Appendix A. Crossover temperature between lattice and grain-boundary electromigration: a two-state model

Result

A metal line carries atoms along two parallel paths, the grain interiors and the grain boundaries. Let Q_L and Q_gb be the activation energies of diffusion on the two paths, D0_L and D0_gb the prefactors, d the grain width, δ the boundary width and k the Boltzmann constant. For equal effective charges the two paths carry equal numbers of atoms at

T* = (Q_L − Q_gb) / (k ln A),  A = D0_L d / (δ D0_gb).  (A1)

The conditions are Q_L > Q_gb and A > 1. Boundaries carry more atoms below T*, the lattice carries more above it, and T* falls as d grows. A model in which an atom has two states, "in the lattice" and "in a boundary", gives this result in closed form. One state has one flux, so two states are the smallest number that permits a crossover.

Premises and conventions

Geometry. Lattice slabs of width d alternate with boundary slabs of width δ. All slabs run along the line, in the x direction, and have the same thickness. The width d excludes the boundary, so one period measures d + δ. The fractions of the cross-section are

p = d/(d + δ) for the lattice,  q = δ/(d + δ) for the boundaries.

Atoms. Both kinds of slab have the same atomic density n and the same site energy. Density and stress are uniform along x, so the electromigration force alone produces a net flux.

Force. Both paths have the same effective charge Z* and the same electric field of magnitude E. The force on an atom has magnitude F = |Z*| e E, with e the elementary charge, and x points along this force.

Hops. An atom on path i (i = L or gb) makes independent hops of length a along x. The forward and backward rates are

u_i = ν_i exp[−(Q_i − Fa/2)/kT],  w_i = ν_i exp[−(Q_i + Fa/2)/kT].  (A2)

These are effective rates: the availability of vacancies is contained in ν_i and Q_i. At F = 0 the mean square displacement grows at the rate 2a²ν_i exp(−Q_i/kT). One-dimensional diffusion gives 2D_i for the same rate, hence

D_i = D0_i exp(−Q_i/kT),  D0_i = a²ν_i.  (A3)

Exchange. An atom passes from lattice to boundary at the rate κq and from boundary to lattice at the rate κp, with κ > 0 and no displacement along x. The two exchange currents balance when the occupation probabilities are p and q, as equal site energies and equal densities require.

Solution of the two-state model

Let P(t) be the probability that the atom is in the lattice. The probability that it is in a boundary is 1 − P, so

dP/dt = −κqP + κp(1 − P) = κ(p − P),

where p + q = 1 was used. The solution is

P(t) = p + [P(0) − p] exp(−κt).  (A4)

The mean velocity on path i is g_i = a(u_i − w_i). With (A2) and (A3),

g_i = (2D_i/a) sinh(Fa/2kT).  (A5)

The mean position X of the atom obeys dX/dt = g_L P + g_gb (1 − P). Inserting (A4) and integrating from 0 to t gives

X(t) − X(0) = vt + (g_L − g_gb)[P(0) − p][1 − exp(−κt)]/κ,

v = p g_L + q g_gb.  (A6)

The second term of the displacement stays bounded, so v is the long-time drift velocity. In a line of uniform density P(0) = p, the second term vanishes, and v is the drift velocity at all times. The exchange rate κ does not appear in v.

The stationary result survives a finer description. Divide each slab into rows of equal width and let neighbouring rows exchange atoms at rates that are equal in both directions. With equal probability in every row, each row gains as much as it loses, so this distribution is stationary. The lattice rows then hold the total probability p and the boundary rows hold q, which returns the same v.

The crossover

The atomic flux, averaged over the whole cross-section, is J = nv. By (A6) it is the sum of two contributions,

J_L = n p g_L,  J_gb = n q g_gb.

Their ratio follows from (A5). The factor 2 sinh(Fa/2kT)/a is common to both paths and cancels:

r(T) = J_gb/J_L = δD_gb/(dD_L) = (1/A) exp[(Q_L − Q_gb)/kT].  (A7)

Setting r = 1 gives ln A = (Q_L − Q_gb)/kT, which is (A1). Eliminating A in favour of T* gives

r(T) = exp{[(Q_L − Q_gb)/k](1/T − 1/T*)}.  (A8)

Since Q_L > Q_gb, r decreases as T rises. It exceeds 1 below T* and is smaller than 1 above T*, which fixes the order of the two regimes.

Equality at T* concerns the number of atoms carried, not the speed on each path. From p g_L = q g_gb it follows that g_gb/g_L = d/δ: atoms in the narrow path must move faster by the ratio of the widths.

Numbers for a model metal line

The model line has grains of width d = 500 nm. Its other parameters are assumed: δ = 0.5 nm, a = 0.25 nm, Q_L = 1.8 eV, Q_gb = 0.9 eV, D0_L = 0.1 cm²/s, D0_gb = 0.01 cm²/s and |Z*| = 10. The field is set to E = 500 V/m at every temperature. All values below belong to this model.

The logarithm in (A1) is ln A = 9.210, and the crossover temperature is

T* = 1134 K.

The table gives the two contributions to the drift velocity, p g_L and q g_gb, below, at and above the crossover.

T (K) | p g_L (nm/s) | q g_gb (nm/s) | r
500 | 8.34 × 10⁻¹⁰ | 9.83 × 10⁻⁵ | 1.18 × 10⁵
1134 | 5.11 | 5.11 | 1
1250 | 25.6 | 10.9 | 0.425

At T* the velocity ratio on the two paths is g_gb/g_L = 1000, equal to d/δ.

The lattice contribution p g_L climbs more steeply with temperature than the boundary contribution q g_gb, and the two curves cross at T* = 1134 K. Both are plotted with their sum v on a logarithmic scale against T, for d = 500 nm, E = 500 V/m and the other parameters of the model line. The sum follows the boundary curve well below T* and approaches the lattice curve above it.

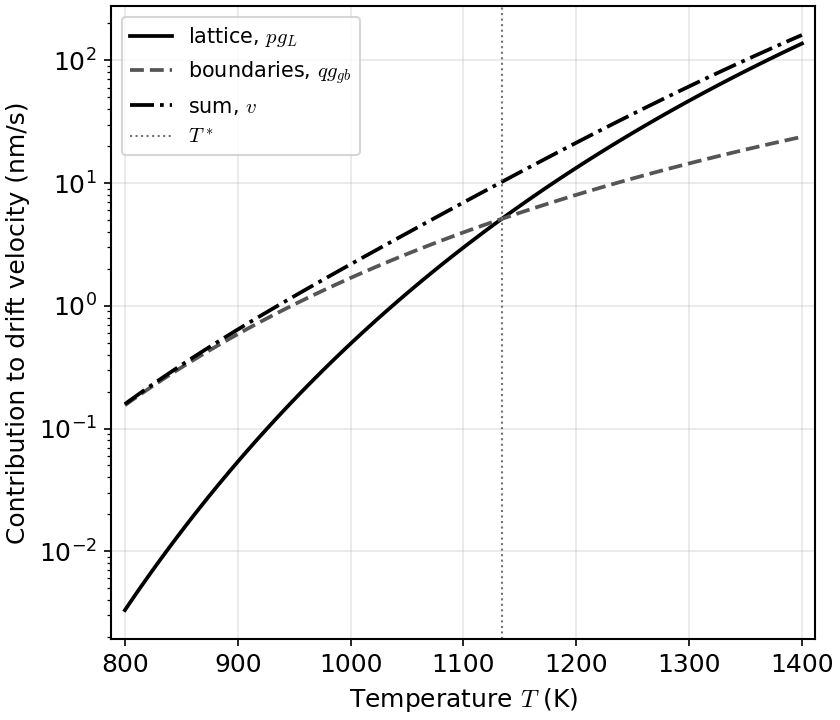

Equation (A8) also measures how gradual the change is. The boundary flux is ten times the lattice flux at the temperature T₁₀ given by

1/T₁₀ = 1/T* + k ln 10/(Q_L − Q_gb),

which is T₁₀ = 907.2 K for the model line.

Dependence on grain width

Equation (A1) can be written 1/T* = k ln A/(Q_L − Q_gb). At fixed δ, a change in ln d changes ln A by the same amount. Differentiation gives

dT*/d(ln d) = −k(T*)²/(Q_L − Q_gb).  (A9)

The right side is negative, so wider grains lower T*. Widening the grains leaves the boundary contribution per period unchanged and enlarges the lattice contribution, so the lattice takes over at a lower temperature. With the other parameters fixed, the model gives:

d (nm) | T* (K)
250 | 1226
500 | 1134
1000 | 1055
2000 | 985.6

Each doubling of d adds the same amount, k ln 2/(Q_L − Q_gb), to 1/T*.

The condition A > 1 sets a lower bound on the grain width, d > d_c = δD0_gb/D0_L. As d approaches d_c from above, ln A tends to zero and T* grows without limit. For d ≤ d_c, (A7) gives r > 1 at every finite temperature, and no crossover exists. In the model line d_c = 0.0500 nm. This is less than the assumed hop length a, so even a lattice slab of width a satisfies the condition.

Comparison with the general statement

The general description uses the Nernst–Einstein relation. For a force small enough that Fa ≪ kT, the drift velocity on path i is D_i F/kT, and the flux contributions are

J_L = n p D_L F/kT,  J_gb = n q D_gb F/kT.  (A10)

Their ratio is δD_gb/(dD_L), and equality leads to (A1). The two-state model gives instead

g_i = (D_i F/kT) · (sinh f)/f,  f = Fa/2kT.  (A11)

The factor (sinh f)/f tends to 1 as f tends to 0, which recovers (A10). At finite f it raises both contributions by the same factor. The model therefore has the crossover temperature of the general statement at every F > 0, although its total flux is no longer proportional to F. In the model line f = 6.4 × 10⁻⁶ at T*.

The comparison also shows where equal effective charges enter. Let the charges be Z_L and Z_gb, of the same sign, and keep the small-force condition on both paths. Each contribution in (A10) then carries its own force, and r is multiplied by Z_gb/Z_L. The crossover moves to

T*_Z = (Q_L − Q_gb) / (k ln[A Z_L/Z_gb]),  A Z_L/Z_gb > 1.  (A12)

Doubling Z_gb at fixed Z_L has the same effect on T* as halving d. For the model line it raises the crossover from 1134 K to 1226 K, the value listed above for d = 250 nm.

Activation energy across the crossover

For equal charges and small force the total flux is J = n D_eff F/kT, with D_eff = p D_L + q D_gb. The apparent activation energy is defined as the negative slope of ln D_eff against 1/kT:

Q_app = −d(ln D_eff)/d(1/kT) = (p D_L Q_L + q D_gb Q_gb)/(p D_L + q D_gb).

Dividing numerator and denominator by p D_L and using (A7) gives

Q_app = (Q_L + r Q_gb)/(1 + r).  (A13)

Q_app is the average of the two activation energies, weighted by the atoms each path carries. It tends to Q_gb for r → ∞ and to Q_L for r → 0. At T*, where r = 1, it is the arithmetic mean (Q_L + Q_gb)/2, which is 1.35 eV in the model line. The crossover temperature is thus also the temperature at which the slope of ln D_eff against 1/kT lies midway between the slopes of the two paths.